# The square law for the transport mean free path

Dear colleague,

The estimate for where a slowing electron stops rests on an assumption that can be removed by a short calculation: that the transport mean free path falls exactly as the square of the energy. A screened nucleus adds a logarithm to that law. Below I show where the square law enters, derive the first correction when it is dropped, and evaluate it for electrons of 20 keV in a model of copper.

## The result and its premises

The electron starts with energy $E_0$ in a fixed direction, inside an infinite, homogeneous medium. The premises are these.

1. The energy is a fixed function of the path length $s$, namely $E^2=E_0^2(1-s/R)$, so the path ends at $s=R$.
2. Deflections are independent, symmetric in azimuth and elastic. Energy loss does not turn the electron.
3. The transport mean free path is $\lambda_{\rm tr}=\lambda_0(E/E_0)^2$.

With $n$ atoms per volume, the transport mean free path is defined by

$$\frac{1}{\lambda_{\rm tr}}=n\int(1-\cos\theta)\,\frac{d\sigma}{d\Omega}\,d\Omega .$$

By premise 2, a path element $ds$ shortens the mean of the direction vector $\mathbf u$, taken at fixed earlier direction, by the fraction $ds/\lambda_{\rm tr}$. For $s>s'$ this gives

$$\langle \mathbf u(s)\cdot\mathbf u(s')\rangle=\exp\left[-\int_{s'}^{s}\frac{ds''}{\lambda_{\rm tr}(s'')}\right].$$

It is convenient to label each point of the path by $v=(E/E_0)^2=1-s/R$, which runs from 1 at the start to 0 at the end. Let $y$ be the value of $v$ at the earlier point and $x<y$ the value at the later one. With $p=R/\lambda_0$, premise 3 turns the exponential into a power:

$$\langle \mathbf u\cdot\mathbf u'\rangle=\exp\left[-p\int_x^y\frac{dv}{v}\right]=\left(\frac{x}{y}\right)^p .$$

The end point is $\mathbf r=\int_0^R\mathbf u\,ds$. Its mean depth $\langle z\rangle$ along the initial direction follows with $y=1$, and its mean-square distance from the start follows from the double integral:

$$\langle z\rangle=R\int_0^1x^p\,dx=\frac{R}{1+p},$$

$$\langle r^2\rangle=2R^2\int_0^1dy\int_0^y dx\left(\frac{x}{y}\right)^p=\frac{2R^2}{1+p}\int_0^1 y\,dy=\frac{R^2}{1+p}.$$

Premise 3 has entered at one place, the exponent. There it made the scattering per logarithmic interval of energy constant along the whole path. That constancy is what I now drop, while premises 1 and 2 stay.

## What screening does to the square law

Take for each atom a screened Coulomb potential with atomic number $Z$ and screening length $a$. In the first Born approximation with nonrelativistic kinematics, and with $\mu=\sin^2(\theta/2)$,

$$\frac{d\sigma}{d\Omega}=\left(\frac{Ze^2}{4\pi\varepsilon_0}\,\frac{1}{4E}\right)^2\frac{1}{(\mu+\eta)^2},\qquad \eta=\frac{\hbar^2}{8m_eEa^2}.$$

Since $d\Omega$ integrates over azimuth to $4\pi\,d\mu$ and $1-\cos\theta=2\mu$, the transport cross-section is

$$\sigma_{\rm tr}=8\pi\left(\frac{Ze^2}{4\pi\varepsilon_0}\,\frac{1}{4E}\right)^2L(E),$$

$$L=\int_0^1\frac{\mu\,d\mu}{(\mu+\eta)^2}=\ln\left(1+\frac1\eta\right)-\frac{1}{1+\eta}.$$

The prefactor gives the square law. The factor $L$ breaks it, because $\eta$ is proportional to $1/E$. Its slope is

$$\frac{dL}{d\ln E}=-\eta\frac{dL}{d\eta}=\frac{1}{(1+\eta)^2}>0 .$$

So $L$ falls as the electron slows down. Write $L_0$ and $\eta_0$ for the values at $E_0$, and $\ell(v)=L/L_0$. Then

$$\lambda_{\rm tr}=\lambda_0\,\frac{v}{\ell(v)},\qquad \ell(1)=1,\qquad \ell(v)<1\ \text{ for } v<1 .$$

Here $\lambda_0$ is still the transport mean free path at the starting energy. Both versions of the theory therefore agree at $E_0$, and the comparison isolates the energy dependence.

## The first correction

The direction correlation is now

$$\langle \mathbf u\cdot\mathbf u'\rangle=\left(\frac{x}{y}\right)^p e^{pD},\qquad D=\int_x^y\frac{1-\ell(v)}{v}\,dv .$$

Expand to first order, $e^{pD}\approx1+pD$. The change of the mean-square distance is a triple integral over $x<v<y$. Doing the $x$ and $y$ integrals first, at fixed $v$, uses

$$\int_0^v x^p\,dx=\frac{v^{p+1}}{p+1},\qquad \int_v^1 y^{-p}\,dy=\frac{v^{1-p}-1}{p-1}.$$

Divided by the uncorrected value $R^2/(1+p)$, the change is

$$\delta=\frac{2p}{p-1}\int_0^1\left[1-\ell(v)\right]\left(v-v^p\right)dv .$$

At $p=1$ the limit $p\to1$ is to be taken. This formula holds for any small departure from the square law, including a measured one. The weight $(v-v^p)/(p-1)$ vanishes at both ends of the path. A deflection at the very start turns the whole path rigidly about its starting point and leaves the distance of the end point unchanged, and a deflection at the very end has no path left to redirect. For $p\neq1$ the weight peaks at $v=p^{-1/(p-1)}$.

For the screened atom, expand $\ell$ to first order in $\ln v$ about the start. Since $\ln(E/E_0)=\tfrac12\ln v$,

$$\ell(v)\approx1+\varepsilon\ln v,\qquad \varepsilon=\frac{1}{2L_0(1+\eta_0)^2}.$$

The remaining integral is

$$-\int_0^1\ln v\,(v-v^p)\,dv=\frac14-\frac{1}{(p+1)^2}=\frac{(p-1)(p+3)}{4(p+1)^2},$$

and the corrected result reads

$$\boxed{\langle r^2\rangle\approx\frac{R^2}{1+p}\left[1+\varepsilon\,\frac{p(p+3)}{2(p+1)^2}\right]}$$

The sign is positive. With $\lambda_0$ fixed, the screened atom scatters the slowed electron less than the square law says, so the path stays straighter and ends farther away.

The same steps for the mean depth give

$$\langle z\rangle\approx\frac{R}{1+p}\left[1+\varepsilon\,\frac{p}{(p+1)^2}\right].$$

The relative correction of $\langle r^2\rangle$ is larger than that of $\langle z\rangle$ by the factor $(p+3)/2$. The depth depends on the correlation with the initial direction, which falls along the path as $v^p$ to lowest order in $\varepsilon$. The mean-square distance also counts the correlation between later parts of the path, where the energy is lower and the logarithm has moved further.

## How large it is for your electrons

I use a model metal with the atomic number of copper, $Z=$ 29, and three assumed parameters: an atom density of 85 nm⁻³, a screening length of 0.015 nm and a path length $R$ of 1500 nm. The numbers below belong to this model.

| Quantity | Value |
|---|---|
| $\eta_0$ | 0.00212 |
| $L_0$ | 5.16 |
| $\lambda_0$ | 333 nm |
| $p=R/\lambda_0$ | 4.51 |
| $\varepsilon$ | 0.0965 |
| Correction to $\langle r^2\rangle$ | 5.38 % |
| Correction to $\langle z\rangle$ | 1.43 % |

The root-mean-square distance of the end point is 639 nm with the square law and 656 nm with the first correction.

Two approximations were made on the way, and each can be tested.

**The logarithm.** Putting the full $L(E)$ into the integral for $\delta$, in place of its expansion in $\ln v$, gives 5.37 %. The two values agree to within one percent of the correction.

**The first order in $D$.** Because $\ell<1$ along the path, $D$ is positive, and $e^{pD}>1+pD$. The first-order value with the full $L$ is therefore a lower bound on the correction in this model. With $\ell=1+\varepsilon\ln v$, one has $D=\tfrac{\varepsilon}{2}(\ln^2x-\ln^2y)$, and the term $p^2D^2/2$ in the expansion of the exponential contributes

$$\delta_2=\varepsilon^2\,\frac{p^2(p^2+5p+10)}{2(p+1)^4},$$

which is 0.543 % of $\langle r^2\rangle$ here.

## What the assumed parameters do to the answer

The path length $R$ enters the relative correction through $p$ alone, and that dependence is weak. From

$$\frac{9}{16}-\frac{p(p+3)}{2(p+1)^2}=\frac{(p-3)^2}{16(p+1)^2}\ge0,$$

$$\frac{p(p+3)}{2(p+1)^2}-\frac12=\frac{p-1}{2(p+1)^2},$$

the first correction lies between $\varepsilon/2$ and $9\varepsilon/16$ for every $p\ge1$. A different $R$ or atom density moves it within that band, as long as $p$ stays above 1.

The first correction to $\langle r^2\rangle$ stays within its narrow band as $p$ grows, whereas the one to $\langle z\rangle$ falls steadily. Both are plotted as percentages of the square-law values, with $\varepsilon$ held at 0.0965, its value for electrons of 20 keV and a screening length of 0.015 nm. The horizontal lines mark the limits of the band, and the vertical line marks the model's $p=$ 4.51.

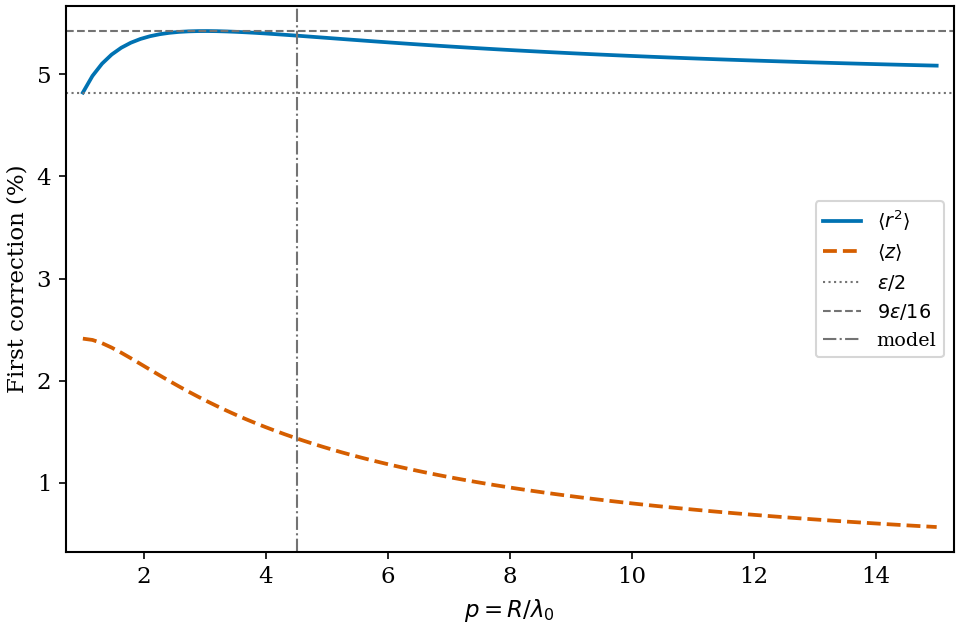

The screening length acts through $\varepsilon$. With the other inputs held fixed, two further assumed values give the following.

| Screening length (nm) | $p$ | $\varepsilon$ | Correction to $\langle r^2\rangle$ (%) |
|---|---|---|---|
| 0.010 | 3.80 | 0.114 | 6.37 |
| 0.015 | 4.51 | 0.0965 | 5.38 |
| 0.020 | 5.01 | 0.0870 | 4.83 |

A longer screening length raises $L_0$ and so lowers the relative change of $L$ during slowing down.

## A way to keep the simple formula

You can absorb the first correction by fitting the square law at a lower energy than $E_0$. Replace $p$ by $p\,\ell(v_*)$ in $R^2/(1+p)$. To first order in $\varepsilon$, the relative change is $-\varepsilon p\ln v_*/(1+p)$. It equals the derived correction if

$$\ln v_*=-\frac{p+3}{2(p+1)},\qquad E_*=E_0\exp\left[-\frac{p+3}{4(p+1)}\right].$$

For the model, $E_*$ is 14.2 keV. In practice, take $\lambda_{\rm tr}$ at $E_*$, scale it back to $E_0$ with the square law, and use the result as $\lambda_0$:

$$\lambda_0^{\rm eff}=\lambda_{\rm tr}(E_*)\left(\frac{E_0}{E_*}\right)^2 .$$

With the full $L$ this gives a root-mean-square distance of 657 nm.

The mean depth needs its own fitting energy. The same matching gives $\ln v_*=-1/(p+1)$, hence $E_0\exp[-1/(2(p+1))]$, which is 18.3 keV in the model. If you extract $\lambda_0$ from a mean depth by the square-law formula and then predict $\langle r^2\rangle$ with it, part of the correction remains: to first order in $\varepsilon$, the prediction is too small by the fraction

$$\frac{\varepsilon p}{1+p}\left[\frac{p+3}{2(p+1)}-\frac{1}{p+1}\right]=\frac{\varepsilon p}{2(1+p)},$$

or 3.95 % for these electrons.